# Falling hazard of a mixed population

## Premises and statement

A population of transistors is put under constant gate stress at time $t=0$, and failure means breakdown of the gate oxide. In the model treated here, long antennas have left plasma charging damage in some of the oxides, and damage raises the hazard. Devices with and without damage are pooled in one test.

Let there be $n$ groups. A device drawn at random belongs to group $i$ with probability $p_i>0$, where $\sum_i p_i=1$, and it stays in that group. Within group $i$ all devices have the same hazard $h_i(t)\ge 0$, the failure rate per unit time given survival to $t$. The group's survival probability is therefore

$$S_i(t)=\exp\left(-\int_0^t h_i(t')\,dt'\right).$$

For the pooled population, survival and hazard are

$$S(t)=\sum_i p_iS_i(t),\qquad h(t)=-\frac{S'(t)}{S(t)},$$

where a prime on a function denotes its time derivative. By Bayes' theorem, a device that has survived to $t$ belongs to group $i$ with probability

$$w_i(t)=\frac{p_iS_i(t)}{S(t)},\qquad \sum_i w_i(t)=1.$$

Angle brackets denote the mean over survivors, $\langle x_i\rangle=\sum_i w_i(t)\,x_i$, and the variance is $\mathrm{Var}(h_i)=\langle h_i^2\rangle-\langle h_i\rangle^2$. Each $h_i$ is taken to be continuous near the time considered and differentiable at that time; at $t=0$ derivatives are taken from the right. The result to be derived is

$$\boxed{\,h=\langle h_i\rangle,\qquad \frac{dh}{dt}=\left\langle\frac{dh_i}{dt}\right\rangle-\mathrm{Var}(h_i)\,}$$

The first term is the mean ageing of the surviving devices. The second is the effect of selection: groups with a high hazard lose their share among the survivors.

## First derivation: the changing shares of the groups

This route follows the composition of the survivors in time. From the definition of $S_i$, $S_i'=-h_iS_i$. Summing over groups gives

$$h=-\frac{S'}{S}=\frac{\sum_i p_iS_ih_i}{S}=\sum_i w_ih_i=\langle h_i\rangle .$$

The share of group $i$ obeys $\ln w_i=\ln p_i+\ln S_i-\ln S$. Differentiation gives

$$\frac{w_i'}{w_i}=-h_i+h,\qquad\text{so}\qquad w_i'=w_i\,(h-h_i).$$

A group whose hazard exceeds the population mean thus shrinks as a share of the survivors, and a group whose hazard lies below the mean grows. The shares remain normalised, since $\sum_i w_i(h-h_i)=h-h=0$.

Now apply the product rule to $h=\sum_i w_ih_i$:

$$\frac{dh}{dt}=\sum_i w_ih_i'+\sum_i w_i'h_i
=\langle h_i'\rangle+\sum_i w_i(h-h_i)h_i .$$

The last sum is

$$h\sum_i w_ih_i-\sum_i w_ih_i^2=h^2-\langle h_i^2\rangle=-\mathrm{Var}(h_i),$$

which completes the first derivation.

## Second derivation: survival through a short window

This route keeps the composition fixed at its value at time $t$ and never differentiates a share. It asks for the probability that a survivor at $t$ also survives a further time $s>0$:

$$R(s)=\frac{S(t+s)}{S(t)}=\sum_i w_i(t)\,e^{-H_i(s)},\qquad H_i(s)=\int_t^{t+s}h_i(t')\,dt'.$$

Write $h_i$ and $h_i'$ for the values at $t$. Differentiability of the hazard at $t$ gives

$$H_i(s)=h_is+\tfrac12h_i's^2+o(s^2).$$

Expanding the exponential to second order,

$$e^{-H_i(s)}=1-h_is+\tfrac12\left(h_i^2-h_i'\right)s^2+o(s^2).$$

The mean with the fixed weights $w_i(t)$ is

$$R(s)=1-\langle h_i\rangle s+\tfrac12\left(\langle h_i^2\rangle-\langle h_i'\rangle\right)s^2+o(s^2).$$

With $\ln(1+z)=z-\tfrac12z^2+o(z^2)$, the square of the linear term contributes $-\tfrac12\langle h_i\rangle^2s^2$, so that

$$\ln R(s)=-\langle h_i\rangle s-\tfrac12\left[\langle h_i'\rangle-\mathrm{Var}(h_i)\right]s^2+o(s^2).$$

The same probability can be written with the population hazard alone. Since $h=-(\ln S)'$,

$$\ln R(s)=-\int_t^{t+s}h(t')\,dt'=-h(t)\,s-\tfrac12h'(t)\,s^2+o(s^2).$$

This second expansion requires $h$ to be differentiable at $t$. That holds because $S$ is a finite sum of functions twice differentiable at $t$, and $S>0$. The coefficients of an expansion in powers of $s$ are unique. Equating those of $s$ gives $h=\langle h_i\rangle$; equating those of $s^2$ gives $h'=\langle h_i'\rangle-\mathrm{Var}(h_i)$. This completes the second derivation.

## What each route assumes

**Shared premises.** Both routes use fixed group membership, a common hazard within each group, a finite number of groups, and hazards that are continuous near $t$ and differentiable at $t$. Neither requires the devices to fail independently of one another, because $S$ and $h$ refer to one device drawn at random.

**First route.** It assumes that the shares can be differentiated and that their change comes from failures alone. Fixed membership enters through $w_i'=w_i(h-h_i)$. Suppose instead that damaged survivors recover and join the undamaged group at a rate $r$ per damaged survivor. With subscripts $d$ and $u$ for damaged and undamaged, the shares then obey

$$w_d'=w_d(h-h_d)-rw_d,\qquad w_u'=w_u(h-h_u)+rw_d,$$

and the product rule gives

$$\frac{dh}{dt}=\langle h_i'\rangle-\mathrm{Var}(h_i)-r\,w_d\,(h_d-h_u).$$

Here $h_i$ is the hazard of a device while it is in group $i$. For $h_d>h_u$, recovery adds a further negative term.

**Second route.** It assumes that the conditional survival probability has an expansion to second order in $s$. Fixed membership enters through the factor $e^{-H_i(s)}$, which uses one group's hazard throughout the window.

**Continuous damage.** If the damage takes a continuous range of values, sums over $i$ become integrals over the initial distribution. The first route must then interchange the time derivative with the integral, and the second must ensure that the averaged remainder is still $o(s^2)$. It suffices for both that, in a neighbourhood of $t$, every hazard is differentiable with $h_i\le A$ and $|h_i'|\le B$, where $A$ and $B$ are common constants. Then $|S_i''|=|h_i^2-h_i'|S_i\le A^2+B$, and dominated convergence justifies both steps, including the differentiability of $h$.

## Constant but unequal hazards

Let $h_i=\lambda_i$ be independent of time. The mean ageing term vanishes, and the variance can be written as a sum over pairs:

$$\frac{dh}{dt}=-\mathrm{Var}(\lambda_i)=-\frac12\sum_{i,j}w_iw_j(\lambda_i-\lambda_j)^2 .$$

All $w_i$ are positive at finite $t$. If at least two of the $\lambda_i$ differ, the population hazard therefore falls at every finite time, although no device improves.

The second route also gives a statement for a window of any length $s>0$. By Jensen's inequality for the strictly convex exponential,

$$R(s)=\langle e^{-\lambda_is}\rangle>e^{-h(t)s},\qquad\text{so}\qquad -\frac{\ln R(s)}{s}<h(t).$$

The mean population hazard over the window is lower than the hazard at its start.

## Transistors with and without antenna damage

Let a fraction $p$ of the transistors be damaged, with $0<p<\tfrac12$. Give the two groups the hazards

$$h_d=\lambda_d+bt,\qquad h_u=\lambda_u+bt,\qquad \Delta=\lambda_d-\lambda_u>0,\qquad b\ge0 .$$

The common wear-out term $bt$ cancels from the shares. The damaged share of the survivors is

$$w_d(t)=\frac{1}{1+e^{x}},\qquad x(t)=\Delta t+\ln\frac{1-p}{p},$$

and the population hazard and its slope are

$$h=\lambda_u+\Delta\,w_d+bt,\qquad
\frac{dh}{dt}=b-\Delta^2w_d(1-w_d)=b-\frac{\Delta^2}{4\cosh^2(x/2)} .$$

**Without wear-out, $b=0$.** Take the assumed model values $p=$ 0.05, $\lambda_d=$ 10⁻³ s$^{-1}$ and $\lambda_u=$ 10⁻⁵ s$^{-1}$. The formulas give:

| Time (s) | Damaged share $w_d$ | Hazard $h$ (s$^{-1}$) | Slope $dh/dt$ (s$^{-2}$) |
|---|---|---|---|
| 0 | 0.05 | 5.95 × 10⁻⁵ | −4.66 × 10⁻⁸ |
| 1000 | 0.0192 | 2.90 × 10⁻⁵ | −1.84 × 10⁻⁸ |
| 3000 | 0.00269 | 1.27 × 10⁻⁵ | −2.63 × 10⁻⁹ |

Over the first 1000 s the mean population hazard is 4.19 × 10⁻⁵ s$^{-1}$, below the initial value in the table, as Jensen's inequality requires. As $t\to\infty$, $w_d\to0$ and $h\to\lambda_u$: the population hazard approaches that of the undamaged group.

**With wear-out, $b>0$.** Since $p<\tfrac12$, $x$ is positive from the start and increases, so the variance decreases steadily towards zero. If

$$b<\Delta^2p(1-p),$$

the slope is negative at $t=0$ and changes sign once. Setting it to zero gives $\cosh(x/2)=\Delta/(2\sqrt b)$, and the minimum of the population hazard lies at

$$t_*=\frac1\Delta\left[2\,\mathrm{arcosh}\frac{\Delta}{2\sqrt b}-\ln\frac{1-p}{p}\right].$$

For an assumed wear-out coefficient $b=$ 10⁻⁹ s$^{-2}$ the condition is met, and $t_*=$ 3980 s. There the population hazard is 1.50 × 10⁻⁵ s$^{-1}$, compared with 5.95 × 10⁻⁵ s$^{-1}$ at the start. Until $t_*$ the pooled hazard falls while the hazard of every individual transistor rises, because the loss of damaged devices from the surviving population outweighs the ageing of those that remain.

The change of sign of the slope at $t_*$ is illustrated by plotting the population hazard against time for $b=0$ and for $b=$ 10⁻⁹ s$^{-2}$, with $p=$ 0.05, $\lambda_d=$ 10⁻³ s$^{-1}$ and $\lambda_u=$ 10⁻⁵ s$^{-1}$ held fixed. Without wear-out the hazard falls throughout; with wear-out it passes through a minimum at $t_*$ and then rises, drawing close to the hazard $h_u$ of the undamaged group, which increases from the start.

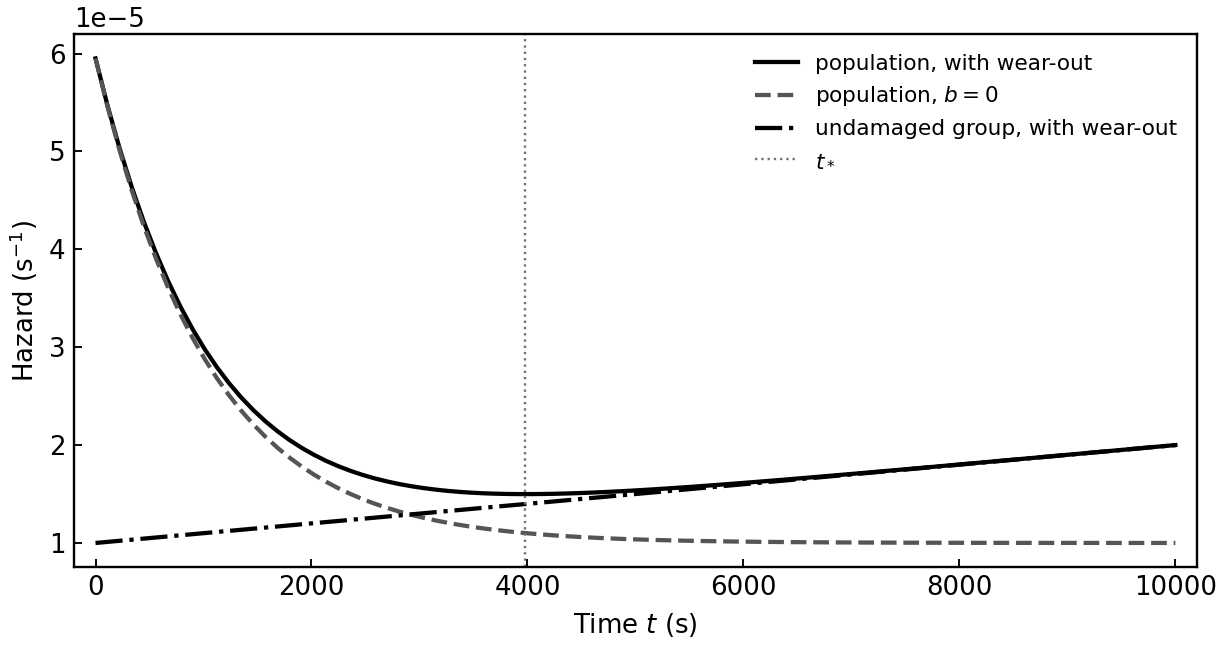

